Dear colleague,

Suppose you cool your phosphorus delta layer in germanium from 4 K to 1 K and record both the sheet resistivity $\rho_{xx}$ and the Hall coefficient $R_H$. Which of the two changes, in which direction and by how much? And how does the answer respond if you then raise the magnetic field, double the electron density, halve the mobility or cool further?

**Conventions and model**

The layer is a two-dimensional electron sheet in a perpendicular field $B$. I write $\sigma_{xy}$, $\rho_{xy}$ and $R_H=\rho_{xy}/B$ for magnitudes, so the negative sign of the electron Hall effect drops out. With $\sigma_0=ne\mu$ and $\omega_c\tau=\mu B$, the Drude tensor is

$$\sigma_{xx}=\frac{\sigma_0}{1+(\omega_c\tau)^2},\qquad \sigma_{xy}=\frac{\sigma_0\,\omega_c\tau}{1+(\omega_c\tau)^2}.$$

Its inverse has $\rho_{xx}=\rho_0=1/\sigma_0$ and $\rho_{xy}=B/(ne)$. The symbol $\Delta$ denotes the value at the lower temperature minus that at the higher one, to first order in the quantum corrections. Density and Drude mobility do not depend on temperature in this model.

For the numbers I assume a density of 10¹⁴ cm⁻², a mobility of 250 cm²/(V s) and a transport time of 3 × 10⁻¹⁴ s. This gives $\rho_0=$ 250 Ω per square. At 4 K, $k_BT\tau/\hbar$ is 0.0157, so the layer is in the diffusive regime.

**Reasoning first: two corrections, two fingerprints**

*Weak localisation* enters the tensor like a change of $\tau$ at fixed $n$. Differentiating the Drude tensor with respect to $\tau$ gives

$$\frac{\delta\sigma_{xy}}{\sigma_{xy}}=\frac{2}{1-(\omega_c\tau)^2}\,\frac{\delta\sigma_{xx}}{\sigma_{xx}},$$

and the factor becomes 2 in weak field. Since $\rho_{xy}=B/(ne)$ contains no $\tau$, $R_H$ does not move.

*The diffusive interaction correction* changes $\sigma_{xx}$ by $\delta\sigma_{ee}$ and leaves $\sigma_{xy}$ alone. Insert this into

$$\rho_{xx}=\frac{\sigma_{xx}}{\sigma_{xx}^2+\sigma_{xy}^2},\qquad \rho_{xy}=\frac{\sigma_{xy}}{\sigma_{xx}^2+\sigma_{xy}^2}$$

and expand to first order:

$$\frac{\delta R_H}{R_H}=-\frac{2\,\delta\sigma_{ee}}{\sigma_0},\qquad \delta\rho_{xx}=\left[(\omega_c\tau)^2-1\right]\frac{\delta\sigma_{ee}}{\sigma_0^2}.$$

The denominator in the Hall formula is $\sigma_0$, which equals $\sigma_{xx}$ in the weak-field limit.

For the temperature dependence I use

$$\delta\sigma_{ee}=K G_0\ln\frac{k_BT\tau}{\hbar},\qquad G_0=\frac{e^2}{2\pi^2\hbar},$$

with an assumed $K=$ 0.8, held constant in field, density and mobility. Zeeman splitting and Landau quantisation are left out. Cooling makes $\delta\sigma_{ee}$ more negative, so the signs follow before any arithmetic:

- $R_H$ rises on cooling, and weak localisation contributes nothing to the rise.
- $\rho_{xx}$ rises on cooling for $\omega_c\tau<1$ and falls for $\omega_c\tau>1$, once weak localisation has lost its temperature dependence.

**Change 1: cool the layer in vanishing field**

The transport time cancels from the difference between two temperatures:

$$\frac{\Delta R_H}{R_H}=\frac{2KG_0}{\sigma_0}\ln\frac{T_{\rm high}}{T_{\rm low}}.$$

The Hall coefficient rises by 0.683 %. If you convert it to a density through $1/(eR_H)$, that apparent density falls by the same fraction, although $n$ is fixed.

The resistivity also feels weak localisation. I take its prefactor as one, without spin-orbit or magnetic scattering, and a dephasing rate proportional to $T$. Then $\Delta\sigma_{WL}=-G_0\ln(T_{\rm high}/T_{\rm low})$, and $\rho_{xx}$ rises by 0.768 %. A useful diagnostic is the ratio

$$\gamma=\frac{\Delta R_H/R_H}{\Delta\rho_{xx}/\rho_0}=\frac{2K}{K+1}.$$

Here it is 0.889. Interaction alone would give 2, and weak localisation alone would give 0.

**Change 2: switch on a small field**

A small field suppresses the temperature dependence of weak localisation while $\omega_c\tau$ is still tiny. You should therefore see $\Delta R_H/R_H$ stay put, $\Delta\rho_{xx}$ shrink, and $\gamma$ climb towards 2.

For the size, let $B_\varphi=\hbar/(4eD\tau_\varphi)$, with diffusion constant $D$ and dephasing time $\tau_\varphi$. I assume $B_\varphi=$ 0.002 T at 1 K, and it grows in proportion to $T$. For $B$ far below $\hbar/(4eD\tau)$, which the model presupposes, the Hikami–Larkin–Nagaoka formula gives $\Delta\sigma_{WL}=-G_0\Lambda$ with

$$\Lambda=\psi\!\left(\tfrac12+\tfrac{B_\varphi(T_{\rm high})}{B}\right)-\psi\!\left(\tfrac12+\tfrac{B_\varphi(T_{\rm low})}{B}\right),$$

where $\psi$ is the digamma function. As $B\to0$, $\Lambda$ returns to $\ln(T_{\rm high}/T_{\rm low})=$ 1.39. At 0.1 T it has dropped to 0.253. With $(\omega_c\tau)^2$ neglected, since it is 6.3 × 10⁻⁶ there,

$$\gamma=\frac{2K\ln(T_{\rm high}/T_{\rm low})}{K\ln(T_{\rm high}/T_{\rm low})+\Lambda},$$

which is 1.63. The rise of $\rho_{xx}$ is down to 0.419 %, while that of $R_H$ is still 0.683 %.

**Change 3: go to high field**

From here on the model takes weak localisation to be independent of temperature. The interaction term then gives

$$\frac{\Delta\rho_{xx}}{\rho_0}=\left[1-(\omega_c\tau)^2\right]\frac{KG_0}{\sigma_0}\ln\frac{T_{\rm high}}{T_{\rm low}}.$$

The response to cooling should weaken, vanish at $B_\times=1/\mu$, and reverse:

| Field (T) | $\omega_c\tau$ | $\Delta\rho_{xx}/\rho_0$ (%) |
|---|---|---|
| 12 | 0.300 | 0.311 |
| 40.0 | 1 | 0 |
| 60 | 1.50 | −0.427 |

The relative change of $R_H$ is the same in all three rows, because $\omega_c\tau$ has cancelled from its formula.

The crossing at $\omega_c\tau=1$ is a first-order result. Inverting the complete tensors at the two temperatures puts the intersection of the two curves at 39.1 T, and the last table entry becomes −0.475 %. The reversal of sign survives.

Both curves for $\Delta\rho_{xx}/\rho_0$ fall through zero near $B_\times$, while the first-order $\Delta R_H/R_H$ stays level. They show the relative changes on cooling from 4 K to 1 K against field, with the density held at 10¹⁴ cm⁻², the mobility at 250 cm²/(V s) and $K$ at 0.8. The complete tensors move the zero to a slightly lower field and make the fall beyond it somewhat steeper than first order predicts.

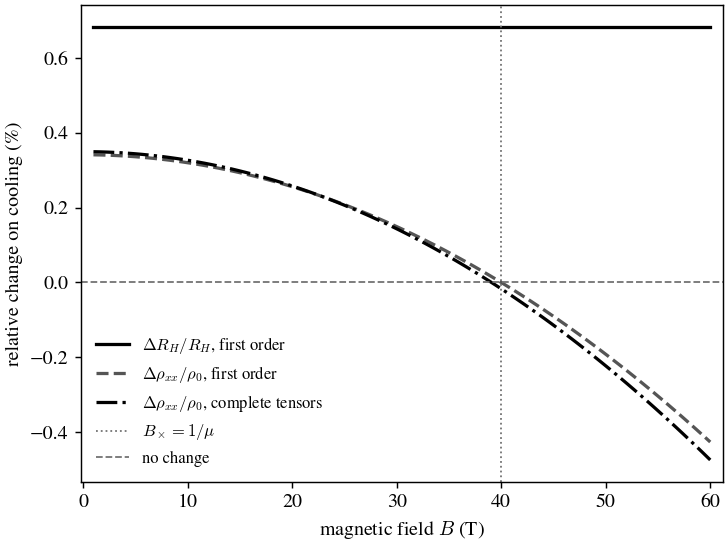

**Change 4: alter the layer or the base temperature**

Doubling $n$ at fixed $\mu$ doubles $\sigma_0$ but leaves $\Delta\sigma_{ee}$ as it was. The relative Hall signal halves. Since $R_H$ itself also halves, the absolute change $\Delta R_H$ falls to a quarter. The crossing field depends on $\mu$ and stays where it is.

Halving $\mu$ at fixed $n$ and fixed effective mass halves $\sigma_0$. The relative Hall signal doubles, and so does the crossing field: the more disordered layer shows the larger Hall signal but hides the crossing at higher field.

Cooling to 0.25 K instead of 1 K changes the logarithm alone. The temperature ratio is squared, so the signal doubles and the crossing stays.

| Change | $\Delta R_H/R_H$ (%) | $B_\times$ (T) |
|---|---|---|
| Reference layer | 0.683 | 40.0 |
| Density doubled | 0.341 | 40.0 |
| Mobility halved | 1.37 | 80.0 |
| Cooled to 0.25 K | 1.37 | 40.0 |

So read the interaction strength from the Hall coefficient first: $K=(\Delta R_H/R_H)\,\sigma_0/[2G_0\ln(T_{\rm high}/T_{\rm low})]$. Subtract its share from the weak-field rise of $\rho_{xx}$, and what remains is weak localisation.